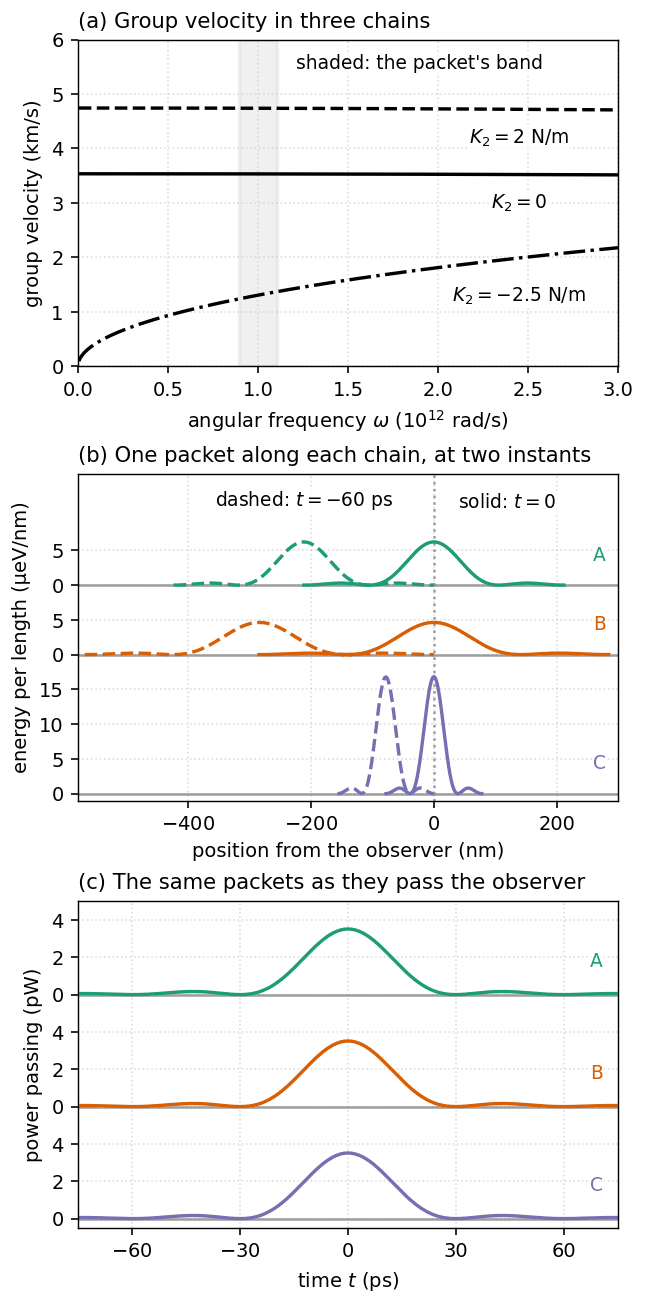

Three model chains of atoms differ only in their second-neighbour spring constant $K_2$. The atoms move along the chain, with perfectly harmonic springs. Follow packet C, a short burst of vibration built from the shaded band of frequencies.

**1. Which chain is packet C travelling along?**

In panel (b), its peak moves about 80 nm in the 60 ps between the dashed and solid curves. Its speed is therefore

$$v\approx\frac{80\ \text{nm}}{60\ \text{ps}}\approx1.3\ \text{km/s}.$$

In the shaded strip of panel (a), only the dash-dotted curve has this value. The same reading assigns A and B to their chains.

**2. How long does its main hump take to pass the observer?**

At $t=0$, the zeros on either side of the hump are about 80 nm apart. At 1.3 km/s, that length passes in about 60 ps, which is also the distance between the zeros beside the peak in panel (c).

Repeat this for A and B: the longer humps move faster in just the right proportion. The duration is set by the width of the frequency band, which all three packets share.

**3. How much energy does the packet deliver?**

Power is energy per length times velocity. At C's peak this gives

$$17\ \frac{\mu\text{eV}}{\text{nm}}\times1.3\ \frac{\text{nm}}{\text{ps}}\approx22\ \frac{\mu\text{eV}}{\text{ps}}\approx3.5\ \text{pW},$$

in agreement with the bottom curve of panel (c). For this pulse shape, the total area, side humps included, equals the peak height times half the distance between the first zeros:

$$E\approx3.5\ \text{pW}\times30\ \text{ps}\approx1.05\times10^{-22}\ \text{J}.$$

At the centre of the band, $\hbar\omega$ has the same value. The packet drawn carries one quantum of vibration, a single phonon.

**4. A warm bath now sends a steady train of such packets down each chain. Which chain carries the most heat in this band?**

None of them: the currents are equal. A band of width $\varepsilon$ supplies one independent packet every $2\pi/\varepsilon$. The shaded strip is about $0.21\times10^{12}$ rad/s wide, so the interval is 30 ps. In panel (c), the next packet would peak just where the present one first drops to zero.

The bath gives each packet a mean number of quanta $n$ that depends only on frequency and temperature. Every chain therefore carries

$$\frac{n\hbar\omega}{30\ \text{ps}}\approx n\times3.5\ \text{pW}.$$

Along the chain, successive C packets are only about 39 nm apart, while those of A are about 105 nm apart. Slow packets travel in a denser train, and the velocity cancels.

Chain C is an idealization: its springs put it at the edge of instability, and real atoms arranged this way would not stay harmonic.